Allyl's exchange couplings from Young's orthogonal form: margin comments on an inverse problem

The rule. In the Yamanouchi basis of an irreducible representation of the symmetric group Sₙ, the transposition t = (k,k+1) acts as

t|T⟩ = (1/d)|T⟩ + √(1 − 1/d²)|T′⟩,   d = c(k+1) − c(k).   (1)

Here T is a standard tableau, with entries increasing along rows and down columns, and T′ is T with k and k+1 swapped. The content c(k) is the column number minus the row number of the box that holds k.

The model. The three π electrons of allyl occupy three orthonormal orbitals, one on each of the carbons 1, 2, 3, with carbon 2 in the middle. The geometry is fixed, and the two C–C bonds are not taken to be equivalent. The model consists of the eight spin states of this configuration and the Hamiltonian

H = ½[J₁₂(P₁₂ − 1) + J₂₃(P₂₃ − 1) + J₁₃(P₁₃ − 1)],   (2)

where Pᵢⱼ exchanges the spins on sites i and j. A singlet pair has Pᵢⱼ = −1 and a triplet pair has Pᵢⱼ = +1, so a positive Jᵢⱼ favours the singlet. The spin population ρₖ is the expectation value of 2s(z), in units of ħ, on site k in the M = +½ component of the ground doublet.

The data. The following values are made for the exercise and rounded as the output of a calculation would be.

Second doublet above the ground doublet: Δ = 2.65 eV
Quartet above the ground doublet: Q = 3.78 eV
Spin populations: ρ₁ = 0.54, ρ₂ = −0.31, ρ₃ = 0.78

The five errors are independent and have zero mean. Their standard deviations, rounding included, are σ(E) = 0.02 eV for each energy and σ(ρ) = 0.01 for each population. The task is to find the three couplings of the model and their uncertainties.

Beside "content": why this number appears.

The Yamanouchi vector |T⟩ belongs, for every k, to the irreducible representation of Sₖ whose shape is filled by the entries 1 to k of T. Let Cₖ be the sum of all transpositions in Sₖ. It commutes with Sₖ, so by Schur's lemma it is a number on each irreducible representation, and by Frobenius's formula that number is the sum of the contents of the shape. The Jucys–Murphy operator

Xₖ = (1,k) + (2,k) + … + (k−1,k) = Cₖ − Cₖ₋₁

therefore picks out the content of the box added at step k:

Xₖ|T⟩ = c(k)|T⟩.   (3)

The boxes that can be added to a given shape lie on different diagonals and so have different contents. The list c(1), …, c(n) thus determines T.

Beside "1/d": one commutation relation gives it.

Conjugation by t turns each (i,k) with i < k into (i,k+1). This produces every term of Xₖ₊₁ except t itself, so Xₖ₊₁ = tXₖt + t. Multiplying on the right by t gives

Xₖ₊₁t − tXₖ = 1.   (4)

The basis is orthonormal and the representation unitary, so transpositions and the Xₖ are Hermitian. The expectation value of (4) in |T⟩ is then [c(k+1) − c(k)]⟨T|t|T⟩ = 1. Hence d cannot vanish, and the diagonal element is 1/d.

Beside the square root: why there is one partner, and what fixes its sign.

Take a different tableau U with ⟨U|t|T⟩ ≠ 0. The element of (4) between U and T says that the content of k+1 in U equals the content of k in T. Moreover t commutes with Xₖ + Xₖ₊₁ and with every other Xⱼ. So U has the content list of T with places k and k+1 interchanged, and U = T′.

Since t|T⟩ has unit norm, the off-diagonal element has modulus √(1 − 1/d²). If k and k+1 share a row, d = +1; if they share a column, d = −1. In these two cases T′ is not standard and its coefficient vanishes. The positive sign of the root is a phase convention, which by Young's theorem can be met for all tableaux at once.

Beside "basis": the two doublets written out.

The quartet has the one-row shape [3], on which every Pᵢⱼ is 1, so its energy under (2) is zero. The doublets have the shape [2,1] and two standard tableaux. Tableau A has 1, 2 in the first row and 3 below, with contents (0, 1, −1). Tableau B has 1, 3 in the first row and 2 below, with contents (0, −1, 1). With α for spin up, β for spin down and the sites in the order 1, 2, 3, the M = +½ functions are

|A⟩ = (2ααβ − αβα − βαα)/√6,   |B⟩ = (αβα − βαα)/√2.

For (1,2) the values of d are +1 in A and −1 in B. For (2,3) they are −2 and +2. The transposition (1,3) is not covered by (1) and follows from P₁₃ = P₁₂P₂₃P₁₂. Listed row by row in the basis (A, B),

P₁₂ = [[1, 0], [0, −1]],
P₂₃ = [[−1/2, √3/2], [√3/2, 1/2]],   (5)
P₁₃ = [[−1/2, −√3/2], [−√3/2, 1/2]].

Directly, P₂₃|B⟩ = (ααβ − βαα)/√2 has overlap 3/√12 = √3/2 with |A⟩, so the functions carry the phases of (1). Also X₃ = P₁₃ + P₂₃ has the eigenvalues −1 on A and +1 on B, as (3) demands.

With τz = [[1, 0], [0, −1]] and τx = [[0, 1], [1, 0]], the three matrices are reflections of one form:

Pᵢⱼ = τz cos φᵢⱼ + τx sin φᵢⱼ,   φ₁₂ = 0, φ₂₃ = 2π/3, φ₁₃ = 4π/3.   (6)

Beside "tableau": spin or orbital?

Interchanging two orbital labels in a Slater determinant and then restoring their order gives the spin exchange times −1. Orbital transpositions are therefore represented by −Pᵢⱼ. This matches transposing the tableau, which reverses every content and with it d. In the basis (|B⟩, −|A⟩) the matrices −Pᵢⱼ take the form (5) again, so the state with spin tableau B has orbital tableau A. All tableaux here refer to spin.

Beside the two energies: what they leave open.

Inserting (6) in (2) gives the doublet block

H = −K/2 + (Δ/2)(τz cos θ + τx sin θ),

where

K = J₁₂ + J₂₃ + J₁₃,
Δ cos θ = J₁₂ − (J₂₃ + J₁₃)/2,
Δ sin θ = (√3/2)(J₂₃ − J₁₃),

and Δ is taken positive. The bracket in H squares to 1 and is traceless, so the doublets lie at −(K + Δ)/2 and −(K − Δ)/2. Their gap is the datum Δ, and the quartet lies Q = (K + Δ)/2 above the lower one. Solving the three linear relations for the couplings gives

Jᵢⱼ = K/3 + (2Δ/3) cos(θ − φᵢⱼ),   K = 2Q − Δ.   (7)

The energies fix K and Δ and leave θ free. A whole circle of coupling triples therefore has the same spectrum, and the angle has to come from the eigenvector.

Beside the populations: they measure a Jucys–Murphy operator.

From the written-out functions, 2s(z) on site 3 has the diagonal elements −1/3 in A and 1 in B, and no element between them. Within the two doublet functions it thus equals (1 + 2X₃)/3 = (1 − 2P₁₂)/3. Permutations map this space onto itself, so relabelling the sites gives

ρₖ = (1 − 2⟨Pᵢⱼ⟩)/3.

Here and below, k is the site outside the pair i, j. The ground doublet is −sin(θ/2)|A⟩ + cos(θ/2)|B⟩, in which ⟨τz⟩ = −cos θ and ⟨τx⟩ = −sin θ. By (6),

ρₖ = 1/3 + (2/3) cos(θ − φᵢⱼ).   (8)

The same cosine stands in (7). Eliminating it solves the inverse problem:

Jᵢⱼ = (2/3)(Q − Δ) + Δρₖ.   (9)

Each coupling is read from the population on the opposite site. The premises are the Hamiltonian (2) and Δ > 0, which makes the ground doublet unique.

Beside the three populations: they hold one parameter.

Put δ = π/3 − θ, so that J₁₂ − J₂₃ = (2/√3)Δ sin δ. Equation (8) becomes

ρ₁ = (1 + cos δ)/3 − (sin δ)/√3,
ρ₂ = (1 − 2 cos δ)/3,   (10)
ρ₃ = (1 + cos δ)/3 + (sin δ)/√3.

From the data form the combinations

u = (ρ₁ + ρ₃)/2 − ρ₂,   v = (√3/2)(ρ₃ − ρ₁),   w = ρ₁ + ρ₂ + ρ₃,

whose model values are cos δ, sin δ and 1. Their coefficient vectors are mutually orthogonal, with squared lengths 3/2, 3/2 and 3. The errors of u, v and w are therefore uncorrelated, with variances equal to these numbers times σ(ρ)². The sum of squared population residuals, divided by σ(ρ)², separates into

χ² = [(w − 1)²/3 + (2/3)(u − cos δ)² + (2/3)(v − sin δ)²]/σ(ρ)².

Its minimum lies at the point of the unit circle nearest to (u, v). With r = √(u² + v²),

cos δ = u/r,   sin δ = v/r,   χ²(min) = [(w − 1)²/3 + (2/3)(r − 1)²]/σ(ρ)².   (11)

Both energies can be matched at any δ, so this is the least-squares solution for all five data.

The data give u = 0.970, v = 0.208, w = 1.01 and r = 0.992. Hence δ = 0.211 rad and χ²(min) = 0.76. If the model holds, each of the two terms of χ²(min) has mean 1 to first order in the errors. The value found is below the resulting mean of 2, so the populations are consistent with the model.

The fitted populations (10) are 0.538, -0.319 and 0.780 on sites 1, 2 and 3. Inserted in (9), they give

J₁₂ = 2.821 eV,   J₂₃ = 2.180 eV,   J₁₃ = -0.091 eV.

Beside the result: how the errors carry through.

All errors are propagated to first order, and ε(x) denotes a small change of x. From (11), ε(δ) = [u ε(v) − v ε(u)]/r², so

σ(δ) = √(3/2) σ(ρ)/r = 0.012 rad.

The angle depends on the populations and on neither energy, so the errors of Q, Δ and δ are independent. Differentiating (9) gives

ε(Jᵢⱼ) = (2/3) ε(Q) + (ρₖ − 2/3) ε(Δ) + Δρₖ′ ε(δ),   (12)

where ρₖ is the fitted population and the prime is the derivative with respect to δ:

ρ₁′ = −(sin δ)/3 − (cos δ)/√3,
ρ₂′ = (2/3) sin δ,
ρ₃′ = −(sin δ)/3 + (cos δ)/√3.

By (8), ρₖ′² = 4/9 − (ρₖ − 1/3)² = (1 − ρₖ)(ρₖ + 1/3). Adding the three terms of (12) in quadrature gives

σ(Jᵢⱼ)² = [4/9 + (ρₖ − 2/3)²] σ(E)² + Δ²(1 − ρₖ)(ρₖ + 1/3) σ(δ)².   (13)

The signed shifts caused by raising Q, Δ or δ by one standard deviation, and the total (13), are as follows, in meV.

J₁₂: from Q 13.3, from Δ 2.3, from δ 16.2; total 21
J₂₃: from Q 13.3, from Δ -2.6, from δ -20.8; total 25
J₁₃: from Q 13.3, from Δ -19.7, from δ 4.6; total 24

For the two neighbour couplings the angle gives the largest contribution. For J₁₃ it gives the smallest, because ρ₂ lies near the turning point −1/3 of (8), and the largest comes from Δ. The coupling J₁₃ lies 3.7 standard deviations below zero, so in the model the end-to-end coupling favours a triplet pair.

The couplings share their sources of error. By (12), the covariance of two of them is the sum of the products of their signed shifts, which gives J₁₂ and J₂₃ a correlation coefficient of −0.31. For their difference (2/√3)Δ sin δ this means

σ(J₁₂ − J₂₃)² = (4/3)[σ(E)² sin²δ + Δ² σ(δ)² cos²δ],

and J₁₂ − J₂₃ = 0.641 ± 0.037 eV.

Beside the choice of data: what fewer values would give.

The central population ρ₂ is even in δ, so by itself it cannot tell which bond has the larger coupling. Its slope (2/3) sin δ would give the angle an uncertainty 3σ(ρ)/(2|sin δ|). At the fitted angle this is 5.8 times σ(δ).

The plot below shows the three populations (10), which depend on δ alone, near δ = 0, with the data placed at the fitted angle δ = 0.211 rad. The curve of ρ₂ is almost flat around its minimum −1/3, whereas ρ₁ and ρ₃ cross at 2/3 with opposite slopes. The difference of the two end populations therefore fixes the sign of δ and carries most of the information on its size.

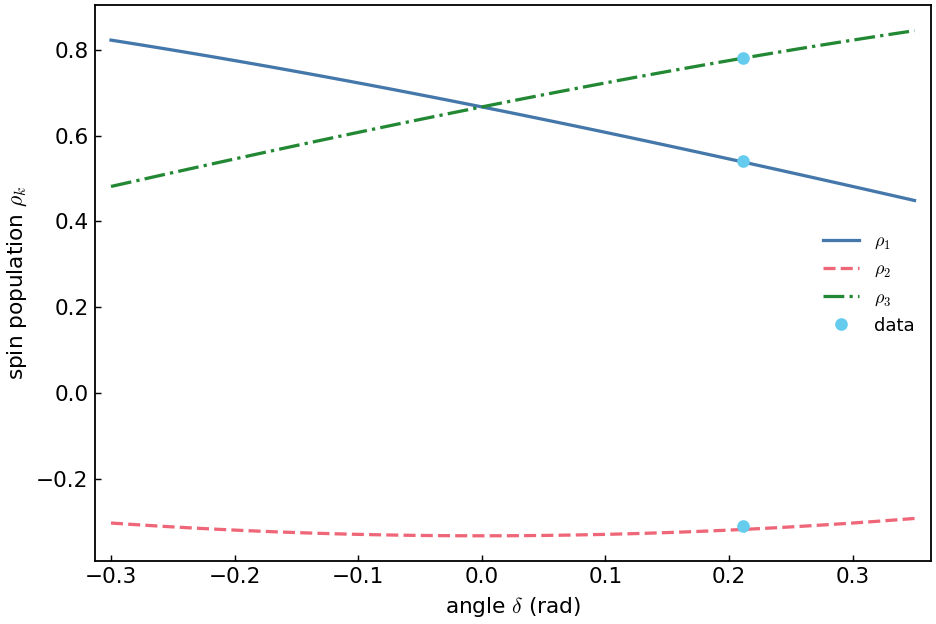

Dropping the populations and imposing J₁₂ = J₂₃ leaves two solutions, δ = 0 and δ = π, both of which reproduce the two energies. The second has populations (0, 1, 0), so the negative sign of the datum ρ₂ excludes it. The first has populations (2/3, −1/3, 2/3), and (9) gives

J₁₂ = J₂₃ = 2Q/3 = 2.52 eV,   J₁₃ = 2Q/3 − Δ = -0.13 eV.

This J₁₃ lies below the fitted one by (2/3)Δ(1 − cos δ) = 39 meV, with δ the fitted angle, which is more than the standard deviation of J₁₃. The populations reject this solution too: at δ = 0 they give χ² = 294, against 0.76 at the minimum.